Dear colleague,

A Morse well of depth $D$ and inverse range $a$, holding a particle of reduced mass $\mu$, has the bound levels

$$E_v=-\frac{a^2\hbar^2}{2\mu}\left(\lambda-v-\tfrac12\right)^2,\qquad \lambda=\frac{\sqrt{2\mu D}}{a\hbar},\qquad v=0,1,2,\dots<\lambda-\tfrac12 .$$

I derive this twice. The first route turns the Morse equation into the radial Coulomb equation and solves that by a power series. The second factorises the Morse Hamiltonian and uses neither a radial equation nor a series.

## Conventions

The coordinate $x$ is the displacement of the bond length from equilibrium, and the model lets it run over the whole real line. The potential is

$$V(x)=D\left(e^{-2ax}-2e^{-ax}\right),\qquad D,a>0,$$

with its minimum $-D$ at $x=0$. Energies are counted from the dissociation limit $V(\infty)=0$. A bound level is an energy $E<0$ for which

$$-\frac{\hbar^2}{2\mu}\varphi''+V\varphi=E\varphi$$

has a nonzero solution that is square integrable in $x$. Rotation is left out. With

$$s=\frac{\sqrt{-2\mu E}}{a\hbar}>0$$

the equation becomes

$$\varphi''=a^2\left[s^2+\lambda^2e^{-2ax}-2\lambda^2e^{-ax}\right]\varphi. \tag{1}$$

The well fixes $\lambda$, and the unknown is $s$. Once $s$ is found, $E=-(a^2\hbar^2/2\mu)\,s^2$.

## First derivation: the radial Coulomb problem

**The map.** Let $r=e^{-ax}$, a dimensionless variable with $0<r<\infty$. Large bond lengths correspond to $r\to0$, and the repulsive wall to $r\to\infty$. Since $dr/dx=-ar$,

$$\frac{d^2\varphi}{dx^2}=a^2\left(r^2\frac{d^2\varphi}{dr^2}+r\frac{d\varphi}{dr}\right).$$

The first derivative disappears on setting $\varphi=r^{-1/2}u(r)$, because then

$$r^2\varphi_{rr}+r\varphi_r=r^{-1/2}\left(r^2u''+\tfrac14u\right).$$

Equation (1) turns into

$$u''=\left[\frac{s^2-\frac14}{r^2}-\frac{2\lambda^2}{r}+\lambda^2\right]u. \tag{2}$$

Write $s=l+\frac12$, so that $s^2-\frac14=l(l+1)$. Half of equation (2) then reads

$$-\frac12u''+\frac{l(l+1)}{2r^2}u-\frac{Z}{r}u=\epsilon u,\qquad Z=\lambda^2,\quad \epsilon=-\frac{\lambda^2}{2}.$$

This is the radial Coulomb equation in units where $\hbar$, the mass and the squared charge unit equal 1. The roles of the quantities have changed. In the Coulomb problem $l$ is given and $\epsilon$ is sought. Here $Z$ and $\epsilon$ are given and $l$ is sought, as a real number greater than $-\frac12$. Integer values of $l$ therefore may not be presupposed, and equation (2) has to be solved for real $s>0$.

**The boundary conditions.** They come from the Morse norm. With $|dx|=dr/(ar)$,

$$\int_{-\infty}^{\infty}\varphi^2\,dx=\frac1a\int_0^\infty\frac{u^2}{r^2}\,dr .$$

Near $r=0$ the solutions of (2) start as $r^{1/2+s}$ or $r^{1/2-s}$. In terms of $\varphi$ these are $e^{-asx}$ and $e^{+asx}$ at large $x$. The second is not square integrable, so $u$ must start as $r^{1/2+s}$.

**The series.** Put

$$u=r^{s+1/2}e^{-\lambda r}f(z),\qquad z=2\lambda r.$$

Substitution in (2), followed by division by the common factor $2\lambda r^{s-1/2}e^{-\lambda r}$, gives

$$zf''+(2s+1-z)f'+\left(\lambda-s-\tfrac12\right)f=0. \tag{3}$$

For $f=\sum_k c_kz^k$ the coefficient of $z^k$ yields

$$c_{k+1}=\frac{k+s+\frac12-\lambda}{(k+1)(k+2s+1)}\,c_k,\qquad c_0\neq0. \tag{4}$$

**Why the series must end.** Suppose that no numerator in (4) vanishes. Choose a number $q$ with $\frac12<q<1$. The ratio $(k+s+\frac12-\lambda)/(k+2s+1)$ tends to 1, so from some index $K$ on it exceeds $q$. All later coefficients then have the same sign, and

$$|c_k|\ge|c_K|\,\frac{K!\,q^{k-K}}{k!}\qquad(k\ge K).$$

The tail of the series therefore grows at least as a constant times $e^{qz}$, up to a polynomial. Since $e^{-\lambda r}=e^{-z/2}$ and $q>\frac12$, the function $\varphi=r^se^{-z/2}f$ diverges as $r\to\infty$ and is not square integrable.

A bound state thus requires a vanishing numerator at some $k=v$:

$$\lambda=v+s+\tfrac12,\qquad v=0,1,2,\dots \tag{5}$$

Hence $s=\lambda-v-\frac12$, and the condition $s>0$ is $v<\lambda-\frac12$. Conversely, each such $v$ gives a polynomial $f$ of degree $v$. It is proportional to the associated Laguerre polynomial $L_v^{(2s)}(2\lambda r)$, and

$$\varphi_v\propto r^{s}e^{-\lambda r}L_v^{(2s)}(2\lambda r),\qquad r=e^{-ax},$$

is square integrable at both ends. Inserting $s$ in $E=-(a^2\hbar^2/2\mu)s^2$ gives the stated levels.

**What the map says about hydrogen.** With $s=l+\frac12$, condition (5) reads $\lambda=v+l+1$. The right-hand side is the Coulomb principal quantum number $n$, with $v$ as the radial one. All levels of one Morse well therefore share the same Coulomb energy and differ in $l$. If $\lambda$ is an integer $n$, the well has $n$ levels, and they correspond to $l=n-1,n-2,\dots,0$.

**The same result as an oscillator.** Set $r=\rho^2$ and $\varphi=\rho^{-1/2}w(\rho)$. Equation (1) becomes

$$-w''+\left[\frac{(2s)^2-\frac14}{\rho^2}+(2\lambda)^2\rho^2\right]w=\eta w,\qquad \eta=8\lambda^2 .$$

This is the radial equation of the two-dimensional operator $-\nabla^2+(2\lambda)^2\rho^2$ with $|m|=2s$, continued to real $|m|$. For a free $\eta$, the form $w=\rho^{2s+1/2}e^{-\lambda\rho^2}f(2\lambda\rho^2)$ leads back to (3) with the constant $\lambda-s-\frac12$ replaced by $\eta/(8\lambda)-s-\frac12$. Termination gives $\eta=4\lambda(2v+2s+1)$. Setting $\eta=8\lambda^2$ reproduces (5).

## Second derivation: factorisation

**A family of wells.** Let $y=ax$ and measure energy in units of $a^2\hbar^2/2\mu$, so that $E=(a^2\hbar^2/2\mu)\,\varepsilon$. Keep $\lambda>0$ fixed and define, for real $p$,

$$h_p=-\frac{d^2}{dy^2}+\lambda^2e^{-2y}-2\lambda\left(p+\tfrac12\right)e^{-y}.$$

The Morse Hamiltonian is the member with $p=\lambda-\frac12$. Introduce

$$W_p=p-\lambda e^{-y},\qquad A_p=\frac{d}{dy}+W_p,\qquad A_p^\dagger=-\frac{d}{dy}+W_p .$$

Since $W_p'=\lambda e^{-y}$, the two products are

$$A_p^\dagger A_p=-\frac{d^2}{dy^2}+W_p^2-W_p'=h_p+p^2, \tag{6}$$

$$A_pA_p^\dagger=-\frac{d^2}{dy^2}+W_p^2+W_p'=h_{p-1}+p^2. \tag{7}$$

Reversing the factors lowers $p$ by one and leaves the constant $p^2$ unchanged.

**Decay of bound states.** Let $\psi$ be a real square-integrable solution of $h_p\psi=\varepsilon\psi$ with $\varepsilon<0$. By the Liouville–Green asymptotic theorem it behaves as $e^{-\sqrt{-\varepsilon}\,y}$ for $y\to\infty$ and as $e^{-py-\lambda e^{-y}}$ for $y\to-\infty$, up to constant factors. Derivatives of $\psi$, and its products with powers of $e^{-y}$, vanish at both ends as well. The integrations by parts below therefore leave no boundary terms.

**The lowest level for $p>0$.** From (6),

$$(\varepsilon+p^2)\int\psi^2\,dy=\int(A_p\psi)^2\,dy\ge0, \tag{8}$$

so $\varepsilon\ge-p^2$. Equality requires $A_p\psi=0$, which integrates to

$$\psi_0=e^{-py-\lambda e^{-y}} .$$

For $p>0$ this is square integrable, with

$$\int_{-\infty}^{\infty}\psi_0^2\,dy=\frac{\Gamma(2p)}{(2\lambda)^{2p}} .$$

The lowest level of $h_p$ is then $\varepsilon=-p^2$.

**The other levels for $p>0$.** Let $\psi$ belong to a bound level $\varepsilon>-p^2$ of $h_p$. By (8), $A_p\psi$ is nonzero and square integrable. From (6) and (7),

$$h_{p-1}(A_p\psi)=A_pA_p^\dagger A_p\psi-p^2A_p\psi=A_p(h_p\psi)=\varepsilon\,A_p\psi .$$

So $\varepsilon$ is also a level of $h_{p-1}$.

Conversely, let $\chi$ belong to a bound level $\varepsilon$ of $h_{p-1}$. By (7),

$$(\varepsilon+p^2)\int\chi^2\,dy=\int(A_p^\dagger\chi)^2\,dy .$$

The right-hand side cannot vanish, because $A_p^\dagger\chi=0$ has the solution $e^{py+\lambda e^{-y}}$, which diverges at both ends. Hence $\varepsilon>-p^2$, and $A_p^\dagger\chi$ is a bound state of $h_p$ at the same $\varepsilon$.

For $p>0$ the bound levels of $h_p$ are therefore $-p^2$ together with the bound levels of $h_{p-1}$.

**Where the ladder ends.** For $p\le0$ write $h_p=h_0-2\lambda p\,e^{-y}$. Equation (6) at $p=0$ gives $h_0=A_0^\dagger A_0$. A bound state of $h_p$ would satisfy

$$\varepsilon\int\psi^2\,dy=\int(A_0\psi)^2\,dy-2\lambda p\int e^{-y}\psi^2\,dy\ge0,$$

which contradicts $\varepsilon<0$. So $h_p$ has no bound level when $p\le0$.

**The levels.** Start at $p=\lambda-\frac12$ and lower $p$ by one repeatedly. Each positive value $p=\lambda-\frac12-v$ contributes the level

$$\varepsilon_v=-\left(\lambda-v-\tfrac12\right)^2,$$

and the ladder stops at the first value that is zero or negative. This gives $v<\lambda-\frac12$ again. Restoring the energy unit $a^2\hbar^2/2\mu$ gives the stated formula.

How does a Morse well acquire its bound levels as $\lambda$ grows? The plot shows $E_v/D=-\left[1-(v+\frac12)/\lambda\right]^2$ for $v=0$ to 4, a ratio that depends on the well only through $\lambda$. Each level leaves the dissociation limit at $\lambda=v+\frac12$ and then sinks towards the bottom of the well; to the left of that point its curve is drawn at zero and stands for no bound level.

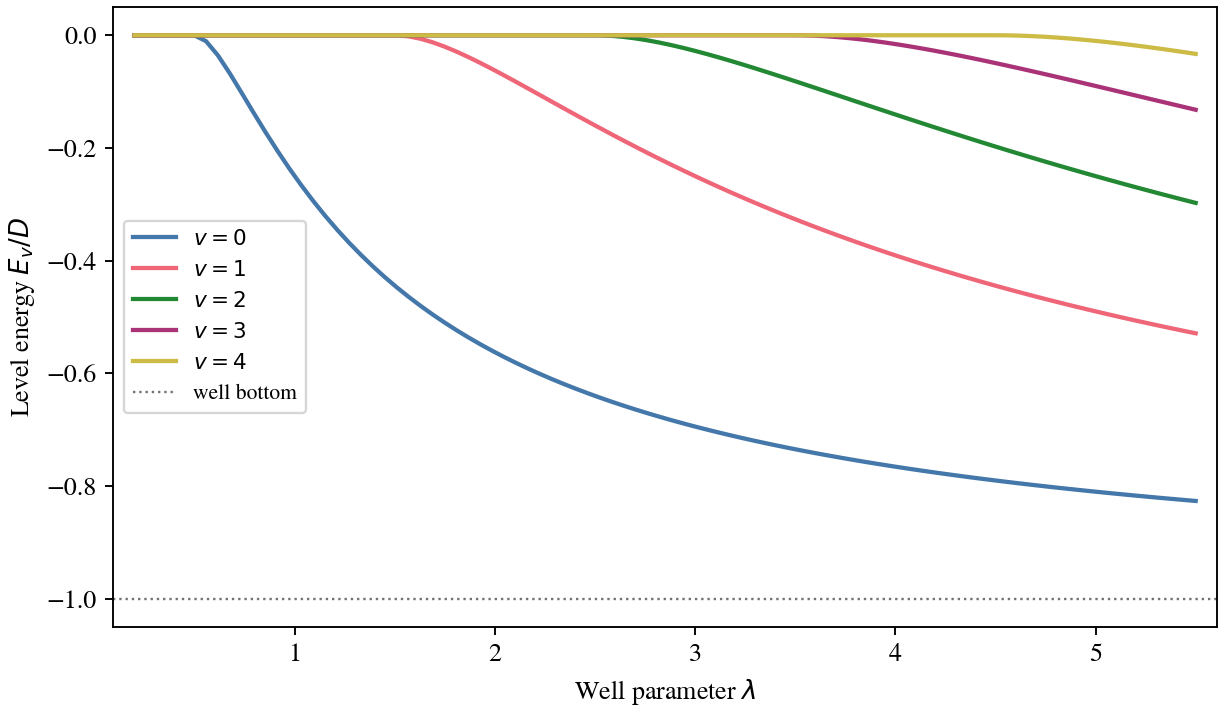

## In your spectroscopic constants

Counted from the bottom of the well, and with $D=\lambda^2a^2\hbar^2/2\mu$, the levels are

$$E_v+D=\frac{a^2\hbar^2}{2\mu}\left[2\lambda\left(v+\tfrac12\right)-\left(v+\tfrac12\right)^2\right].$$

Compare this with $hc\left[\omega_e(v+\frac12)-\omega_ex_e(v+\frac12)^2\right]$, where $\omega_e$ and $\omega_ex_e$ are wavenumbers. The result is

$$hc\,\omega_ex_e=\frac{a^2\hbar^2}{2\mu},\qquad \lambda=\frac{\omega_e}{2\omega_ex_e},\qquad D=\frac{hc\,\omega_e^2}{4\omega_ex_e}.$$

The two constants fix $\lambda$ and the whole ladder without the mass. The mass enters when you want $a$.

Take a model homonuclear diatomic molecule with atoms of mass 14 amu, so that $\mu$ is half of this. Its assumed constants are $\omega_e=$ 2400 cm$^{-1}$ and $\omega_ex_e=$ 14 cm$^{-1}$. The model then has $\lambda=$ 85.7, $D=$ 12.8 eV and $a=$ 24.1 nm$^{-1}$. It has 86 bound levels, the last with $v=$ 85.

| Level | $s=\lambda-v-\frac12$ | $E_v$ (eV) | $E_v+D$ (eV) |
|---|---|---|---|
| $v=0$ | 85.2 | −12.6 | 0.148 |
| $v=1$ | 84.2 | −12.3 | 0.442 |
| $v=2$ | 83.2 | −12.0 | 0.733 |
| last | 0.214 | −7.97 × 10⁻⁵ | 12.8 |

The spacing between neighbouring levels is

$$\frac{E_{v+1}-E_v}{hc}=\omega_e-2\omega_ex_e(v+1),$$

which is 2372 cm$^{-1}$ for the first pair. In this model each further spacing is smaller by $2\omega_ex_e=$ 28 cm$^{-1}$.

## What each route assumes

**Both routes** assume a single non-rotating coordinate on the whole real line, a constant reduced mass, the Morse form of $V$ at every $x$, and square-integrable states with $E<0$. The numbers in the table also rest on the assumed constants of the model.

**The Coulomb route** assumes in addition:

- The transformed equation is solved for real $l>-\frac12$, with integer $l$ as a special case.
- The boundary conditions are those of the Morse norm, whose weight in $r$ is $1/r^2$ relative to the Coulomb norm $\int u^2\,dr$.
- The two leading powers at $r=0$ and the growth of a non-terminating series decide which solutions are admissible.

It needs no positivity of an operator and no relation between different wells.

**The factorisation route** assumes in addition:

- The Morse well is embedded in the family $h_p$, whose members are linked by (6) and (7).
- Bound states decay as the Liouville–Green theorem states, so that $A_p^\dagger$ acts as the adjoint of $A_p$ on them.
- The integral of a squared real function is non-negative, which bounds the spectrum from below and ends the ladder.

It needs no Coulomb or oscillator solution and no power series. The two arguments share the Morse equation and its definition of a bound state, and they meet again at $s=\lambda-v-\frac12$.